THE GAP ASSUMPTION IN THE WEIGHTING POTENTIAL OF A STRIP

1. Statement

A planar silicon sensor fills 0 < y < d. Its backplane lies at y = 0, and a readout strip covers |x| < w/2 at y = d. The geometry does not vary along the strip. The weighting potential φ is dimensionless: it equals 1 on the readout strip and 0 on every other electrode. It obeys Laplace's equation, because the permittivity is taken as uniform and the space charge of the operating sensor does not enter φ.

If the grounded neighbours begin directly at |x| = w/2, the potential is

φ₀(x, y) = (1/π) [A(x + w/2) − A(x − w/2)],
A(u) = arctan[tanh(πu/2d) tan(πy/2d)].

The assumption examined here is the absence of gaps. Now let a bare surface of width g separate each edge of the strip from the neighbouring grounded electrode, which begins at |x| = w/2 + g. The strip keeps its width w. The bare surface is modelled as insulated: the normal derivative ∂φ/∂y vanishes there. The remainder of the top surface stays grounded.

At a fixed interior point, with w and d fixed and g → 0, the potential becomes

φ_g = φ₀ + φ₁ + O(g²),

φ₁ = g ∂φ₀/∂w
   = (g/4d) sin(πy/d) { 1/[cosh(π(x + w/2)/d) + cos(πy/d)] + 1/[cosh(π(x − w/2)/d) + cos(πy/d)] }.

To first order, then, the gaps act as a widening of the strip from w to w + g: half of each gap is credited to the strip. Both denominators and sin(πy/d) are positive for 0 < y < d, so φ₁ is positive throughout the sensor.

2. Size in the sensor

The strip is 80 µm wide and the silicon is 300 µm thick. The gap is an assumed model parameter, g = 20 µm. The values below belong to this model. On the axis x = 0 they are:

y (µm) | φ₀ | φ₁ | φ₀ + φ₁ | φ_g
75 | 0.0543 | 0.0131 | 0.0674 | 0.0664
150 | 0.1296 | 0.0306 | 0.1602 | 0.1576
225 | 0.2943 | 0.0617 | 0.3561 | 0.3476

The last column comes from the full insulated-gap solution of section 4. At mid-depth the first correction is 23.6 percent of φ₀. The full change, φ_g − φ₀, is 21.6 percent of φ₀. In all three rows the first-order sum lies above the full solution.

The scale of the relative correction follows from the narrow-strip limit. Since φ₀ vanishes at w = 0, the ratio φ₀/w tends to ∂φ₀/∂w as w → 0 at a fixed interior point. Hence φ₁/φ₀ tends to g/w when g/w is held fixed in the first-order formula. For the dimensions above, g/w is 25.0 percent.

The correction also reaches points below the neighbouring electrode. At x = 100 µm and mid-depth,

φ₀ = 0.0838, φ₁ = 0.0211, φ_g = 0.1038.

3. Where the assumption enters

Put z = x + iy. The identity

cosh(α + iβ) = cosh α cos β + i sinh α sin β

gives A(u) = Im ln cosh[π(u + iy)/2d] for 0 < y < d. The hyperbolic cosine has no zero in this region, so A is harmonic, and so is φ₀.

At y = 0 the tangent vanishes and φ₀ = 0. As y → d from below, tan(πy/2d) → +∞, so A(u) → π/2 for u > 0 and −π/2 for u < 0. The difference of the two terms therefore gives

φ₀(x, d) = 1 for |x| < w/2,
φ₀(x, d) = 0 for |x| > w/2.

This is the step at which the gaps disappear. The boundary value is prescribed on the entire top surface and jumps from 1 to 0 at a single point on each side. With real separations between the electrodes, the values on w/2 < |x| < w/2 + g are not prescribed; the insulation condition must determine them.

4. Solution with insulated gaps

Let η = d − y be the distance below the strip plane, and map the sensor by

ζ = tanh[π(x + iη)/2d].

The sensor becomes the upper half-plane Im ζ > 0. The top surface becomes −1 < ζ < 1 and the backplane becomes |ζ| > 1 on the real axis. Define

a = tanh(πw/4d),
b = tanh[π(w/2 + g)/2d].

The strip is now |ζ| < a, the gaps are a < |ζ| < b, and all grounded surfaces together form |ζ| > b. The reversal of direction from y to η preserves Laplace's equation, and the conformal map preserves both the fixed potentials and the condition of zero normal derivative.

Consider

F(ζ) = ∫₀^ζ dt / √[(a² − t²)(b² − t²)],
M = ∫₀^∞ ds / √[(a² + s²)(b² + s²)],

with the root positive at t = 0 and continued through the upper half-plane. The potential is

φ_g = 1 − Im F(ζ)/M.

The boundary conditions are checked piece by piece:

• On the strip the integrand is real, so Im F = 0 and φ_g = 1.
• In a gap the integrand is imaginary, so Re F is constant. By the Cauchy–Riemann equations the normal derivative of Im F is then zero.
• For |ζ| > b the integrand is real again, so Im F is constant on each grounded ray. Since the integrand falls as 1/t² at large |t|, F has one common limit at infinity. Along the imaginary axis t = is that limit is iM. Hence φ_g = 0 on both rays.

This solution has finite field energy per unit length. If another such solution existed, the difference δ would satisfy ∫|∇δ|² dx dy = 0 by Green's identity, since on each boundary piece either δ or its normal derivative vanishes. The difference would be constant, and zero on the electrodes makes it zero everywhere.

On the strip axis, ζ = iτ with τ = cot(πy/2d), and the solution reduces to a real integral:

φ_g(0, y) = 1 − (1/M) ∫₀^τ ds / √[(a² + s²)(b² + s²)].

This expression supplies the last column of the table. The value below the neighbour uses the complex integral F.

5. Proof of the first correction

Write the edges of the mapped gap about their midpoint:

a = m − q, b = m + q.

Multiplication gives

(a² − t²)(b² − t²) = (m² − t²)² − 2q²(m² + t²) + q⁴.

There is no term linear in q. For a fixed ζ in the upper half-plane, the straight path from 0 to ζ stays away from t = ±m. The integrand therefore equals 1/(m² − t²) plus a term of order q², uniformly along the path. The same holds for M on the imaginary axis, where the correction remains integrable to infinity. Thus

F = (1/m) artanh(ζ/m) + O(q²),
M = π/(2m) + O(q²),
φ_g = 1 − (2/π) Im artanh(ζ/m) + O(q²).

The leading expression is bounded and harmonic. It equals 1 for |ζ| < m and 0 for |ζ| > m on the real axis. By uniqueness of the bounded solution, it is the gapless potential of a strip whose mapped edge is m.

It remains to return from m to a width. The points a and b are values of the smooth function tanh(πX/2d) at X = w/2 and X = w/2 + g. The mean of two such values differs from the value at the middle of the interval by O(g²), so

m = tanh[π(w + g)/4d] + O(g²).

Since q itself is of order g, all neglected terms are of order g². Therefore

φ_g(w) = φ₀(w + g) + O(g²) = φ₀(w) + g ∂φ₀/∂w + O(g²).

For the explicit derivative, differentiate A with respect to u:

A′(u) = (π/2d) sin(πy/d) / [cosh(πu/d) + cos(πy/d)].

The width enters the two terms of φ₀ as +w/2 and −w/2, so

∂φ₀/∂w = (1/2π) [A′(x + w/2) + A′(x − w/2)].

Insertion of A′ gives φ₁ as stated.

The expansion φ_g = φ₀ + g ∂φ₀/∂w + O(g²) is plotted against the gap width g at mid-depth on the strip axis, with w = 80 µm and d = 300 µm held fixed. The full solution leaves the gapless value along the first-order line and then falls increasingly below it as the gap widens.

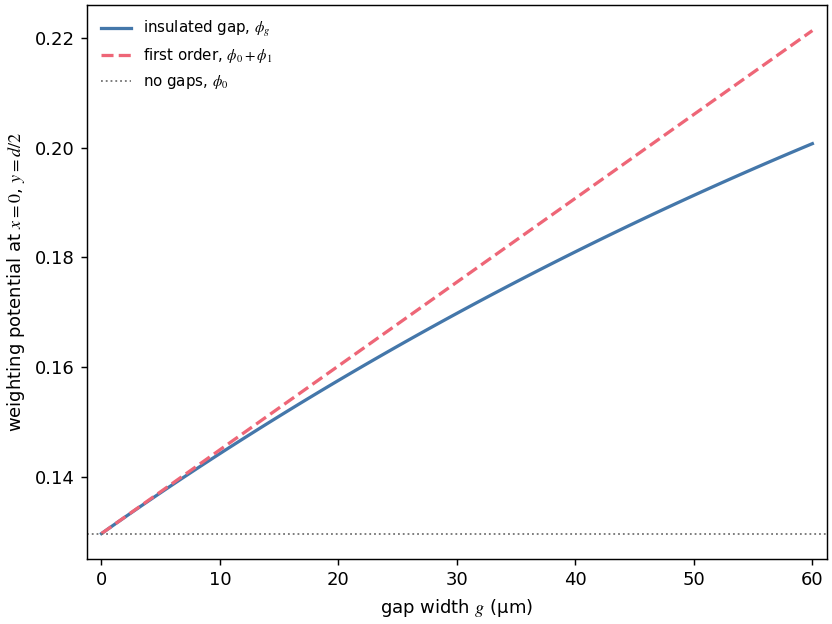

6. How the gap profile enters

The same half-gap rule can be read from the surface potential. Let s be the distance from the strip edge into the gap and p(s) the potential there, equal on both sides. Define P(u) = A′(u)/π. A surface element of width ds at potential p contributes p P ds to the interior potential, so

φ = φ₀ + ∫₀^g p(s) [P(x + w/2 + s) + P(x − w/2 − s)] ds.

For a bounded profile whose shape in s/g is fixed, the first correction as g → 0 is

g p̄ [P(x + w/2) + P(x − w/2)],

where p̄ is the mean of p over the gap. A linear fall from 1 to 0 has p̄ = 1/2 and gives the same φ₁ as the insulated gap. At mid-depth on the axis, the full integral for the linear fall gives φ = 0.1593, against 0.1576 for the insulated gap. The two profiles share their first correction and differ from second order onward.

Any profile with 0 ≤ p ≤ 1 also obeys a bound, because P is positive:

φ₀(w) ≤ φ ≤ φ₀(w + 2g).

At the same point this interval runs from 0.1296 to 0.1880. Its lower end assigns the gaps to the grounded neighbours, and its upper end assigns them to the strip.

7. Consequence for the signal

Assume fixed electrode potentials, a fully depleted sensor and no trapping. By the Shockley–Ramo theorem, a charge Q moving from point 1 to point 2 sends the charge Q[φ(2) − φ(1)] out of the strip into the readout circuit.

For a pair created at x = 0, with the electron collected by the strip and the hole by the backplane, the two contributions are −e(1 − φ) and −eφ, where φ is taken at the point of creation. Their sum is −e for any gap. The gap changes the division: at mid-depth the hole's share rises from 13.0 to 15.8 percent.

For a pair created below the neighbour, with both carriers collected on grounded electrodes, the contributions are +eφ and −eφ. They cancel after complete collection. At the off-axis point of section 2, the magnitude of each contribution rises from 0.0838 e to 0.1038 e when the gaps are included.